A T² FOR AN n-BIT MULTIPLIER: LIMITS AND SCALING

Student: My modular-arithmetic unit forms the full product of two 1024-bit integers before it reduces. You say its area A and time T obey A T² ≥ c n². Does that follow from dimensions?

Lecturer: Only in part. Let me fix the model first.

• The chip is a rectangle of a × b square cells of side λ, with a ≤ b. It has N = ab = A/λ² cells.
• Each of ν wiring layers takes one wire across a cell edge, so the wire pitch is λ. A wire has a fixed direction and carries one bit per cycle τ. The run takes t = T/τ cycles.
• Logic is deterministic, without combinational loops, and starts from a state independent of the data. A cell stores at most σ bits and emits at most one product bit per cycle.
• Each input bit is read once and each product bit emitted once, at a place and cycle fixed in advance. An emitted bit depends on inputs from earlier cycles.

Length and time enter through A, T, λ and τ, so any bound relates N and t to the pure numbers n, ν and σ. Hence A scales as λ² and T as τ. Dimensions say nothing about the power of n.

Student: So where does n² come from? Multiplication is sums and carries.

Lecturer: Use the easiest multiplications. Take n even, m = n/2, and y = 2^k. Then product bit p(i+k) equals x(i). Let the m low bits of x vary, set its high bits to zero, and watch the middle outputs p(m) to p(2m−1). Every pair of a low input i and a middle output j occurs at one shift, k = j − i, between 1 and 2m − 1.

Now sweep the cells column by column, each column having a cells. A cell emits at most t bits, so at some point each side of the cut holds at least (m − t)/2 middle outputs. The cut crosses at most a + 1 cell edges: a between columns and one at the step.

Student: I could place the inputs cleverly, next to their outputs.

Lecturer: For one shift, yes. But wherever input i is read, at least (m − t)/2 middle outputs lie on the other side. Summed over shifts, at least m(m − t)/2 pairs are separated. There are 2m − 1 shifts, so for t < m some shift separates w ≥ (m − t)/4 pairs.

Student: Must w separated pairs cost w bits? Perhaps traffic one way helps the other.

Lecturer: Fix that shift and set the other low bits of x to zero. Let u be the separated bits read on the left and v those read on the right. Suppose (u, v) and (u′, v′) give the same record of signals on the cut. Each side reacts only to its own inputs and the record, so (u, v′) gives that record too. The right side then emits the same bits for (u, v′) as for (u′, v′), hence u = u′. By symmetry v = v′. So there are at least 2^w records, while the wires allow at most 2^(ν(a+1)t). Therefore

ν(a + 1)t ≥ (n/2 − t)/4.

Since √N ≥ a, with δ = 1 + 1/(4ν),

√N ≥ n/(8νt) − δ.   (cut floor)

For t ≥ m the right side is negative and the statement holds trivially.

Student: That subtraction spoils your clean law.

Lecturer: It changes the constant. Because √N ≥ 1, we have √N + δ ≤ (1 + δ)√N, and so

A T² ≥ c n², with c = [λτ/(16ν + 2)]².

This holds for every even n and every t in the model.

Student: Then what does the subtraction tell me?

Lecturer: The large-n regime. For (8ν + 2)t < n, squaring gives

N t² ≥ [n/(8ν)]² [1 − (8ν + 2)t/n]² = [n/(8ν)]² [1 − (16ν + 4)t/n + …].

At small n, once (8ν + 2)t ≥ n, the cut floor is empty and the clean law rests on N ≥ 1.

Student: I'm patient. If I let t grow, can the area shrink as 1/t²?

Lecturer: No, storage stops it. With y = 2^(j−i), middle output j equals low input i. The schedule is fixed, so every low input must be read before any middle output leaves. Just before the first one leaves, choose y = 2^m: the m low bits have yet to appear as outputs, and all later inputs are fixed. The state must distinguish 2^m cases, hence

N ≥ n/(2σ).   (storage floor)

It contains no t. At long times the floor on A T² therefore grows as T².

Student: And where does one floor take over?

Lecturer: Equate them:

t* = n/{8ν[√(n/(2σ)) + δ]} = [√(2σn)/(8ν)] [1 − δ√(2σ/n) + …].

Student: I'd rather buy more metal layers. Let ν be huge.

Lecturer: Then the cut floor falls as 1/ν² at leading order, and it is empty once ν ≥ n/(8t) − 1/4. At the small end, ν = 1, δ is 5/4; for large ν it tends to 1, with correction 1/(4ν). But 2n product bits still have to leave, so

N ≥ 2n/t.   (port floor)

At leading order the cut and port floors meet at t = n/[2(8ν)²], and the port and storage floors at t = 4σ. The port floor has a window of its own if ν² > n/(8³σ). Larger σ lowers the storage floor as 1/σ and opens that window; σ = 1 gives the highest storage floor for whole bits.

Student: Numbers, please.

Lecturer: Take a model technology with assumed values λ = 100 nm, τ = 1 ns, ν = 1 and σ = 1. For n = 1024 the minimum cell counts are:

t = 2: cut 3938, port 1024, storage 512
t = 4: cut 946, port 512, storage 512
t = 8: cut 218, port 256, storage 512
t = 16: cut 46, port 128, storage 512

The largest entry in a row governs. The crossover from cut to storage is at t* = 5.36 cycles, against 5.66 at leading order. The port floor has no window here.

Minimum cell count N is plotted against the run time t for each of the three floors, with n = 1024, ν = 1 and σ = 1 held fixed. The steep cut floor governs up to t*, where it meets the flat storage floor, which governs from there on. The port floor stays below the higher of the other two throughout.

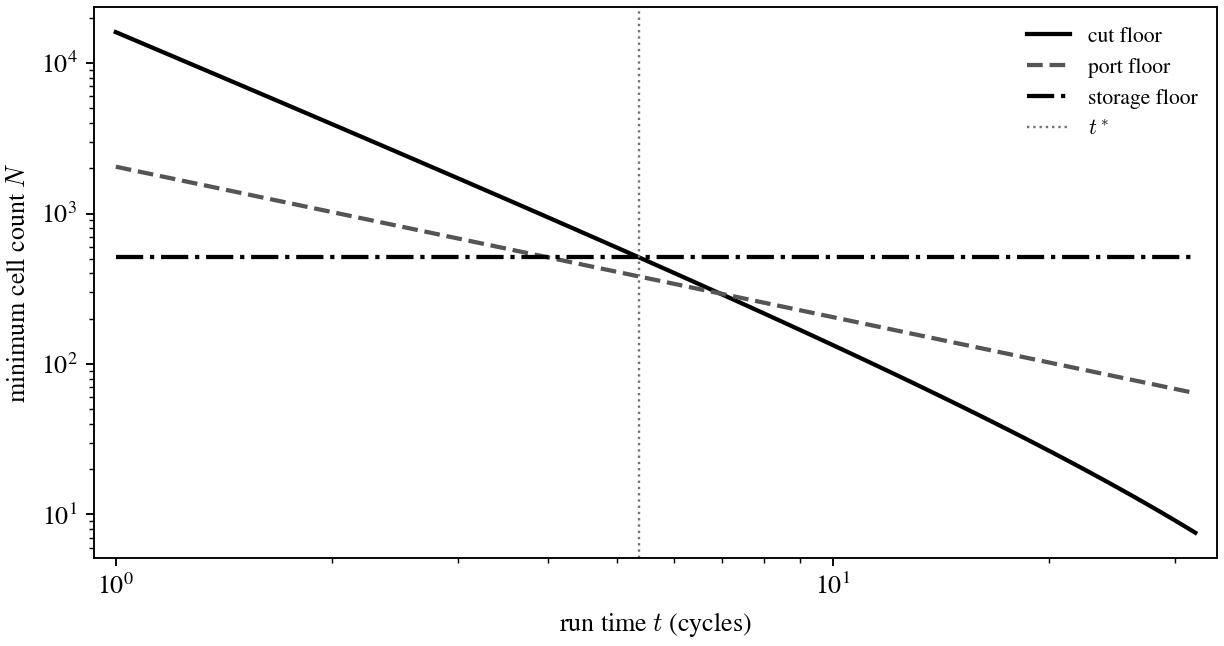

Student: So going from 4 cycles to 2 costs four times the area?

Lecturer: The floor rises by a factor of 4.16, from 9.46 to 39.4 µm². The leading law gives 4; subtracting δ hurts the smaller root proportionally more, so the ratio exceeds 4. Going from 16 cycles to 8 leaves the floor at 5.12 µm².

Student: And the clean law?

Lecturer: It gives A T² ≥ 32.4 µm² ns². At 2 cycles that is an area of 8.09 µm², weaker than the cut floor from which it came.

Student: Does my whole modular unit inherit this?

Lecturer: If it contains a block that emits all 2n product bits under these rules, that block obeys the floors, and the unit is at least as large as the block. A unit that emits only the residue is outside this proof, because the proof uses the individual bits of the full product.